**Left half, black curve below the frame.** Early on, the square-root law is the one to use. Stress in this model scale (columnar grains, equal initial stress at every depth) relaxes only by diffusion along the boundaries to the free surface. Until the relaxed zone reaches the sealed oxide–metal interface, the thickness $h$ might as well be infinite, and that is what the law assumes.

**Red dashes, from the dotted line to the bottom frame.** Later the slowest mode wins, and its error reveals its own lifetime. The next mode starts with one ninth of the amplitude and decays nine times as fast, so the relative error is close to $\tfrac19 e^{-8t/\tau_{col}}$. Read the time span of these three decades and multiply by $8/(3\ln 10)\approx1.16$: you get $\tau_{col}\approx1500$ h.

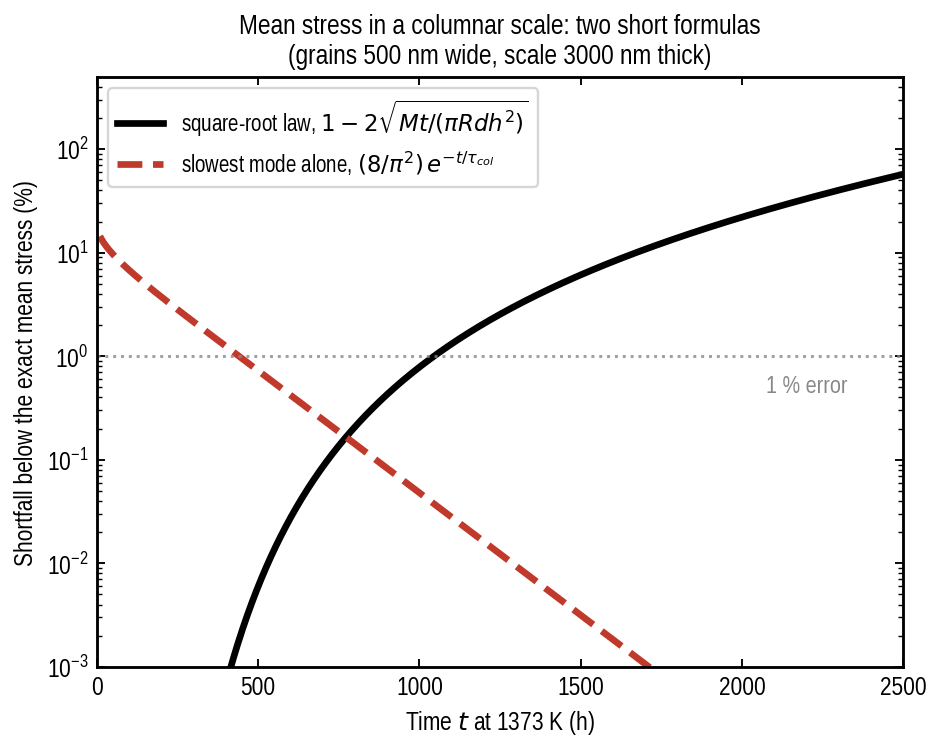

**The crossing.** Put its time into either formula: about 48 % of the initial mean stress remains. So the square-root law serves for roughly the first half of the relaxation, the exponential for the second.

**Vertical axis, "Shortfall".** Both formulas err low, which offers a third option: compute both and keep the larger. No switching time is needed, and the worst error over the times drawn is the height of the crossing. For a single formula across the whole range, this beats either one alone.

**Black curve, upper right.** The square-root law keeps drawing on oxide beyond $h$ that doesn't exist, so it removes stress too fast. It reaches zero stress, a 100 % shortfall, at $\pi^3\tau_{col}/16\approx2850$ h, just outside the frame.

**Time axis.** The hours rest on an illustrative boundary diffusivity, the least certain input. Make it ten times larger and every time shrinks tenfold, but the crossing stays at the same height. The choice between formulas depends only on $t/\tau_{col}$.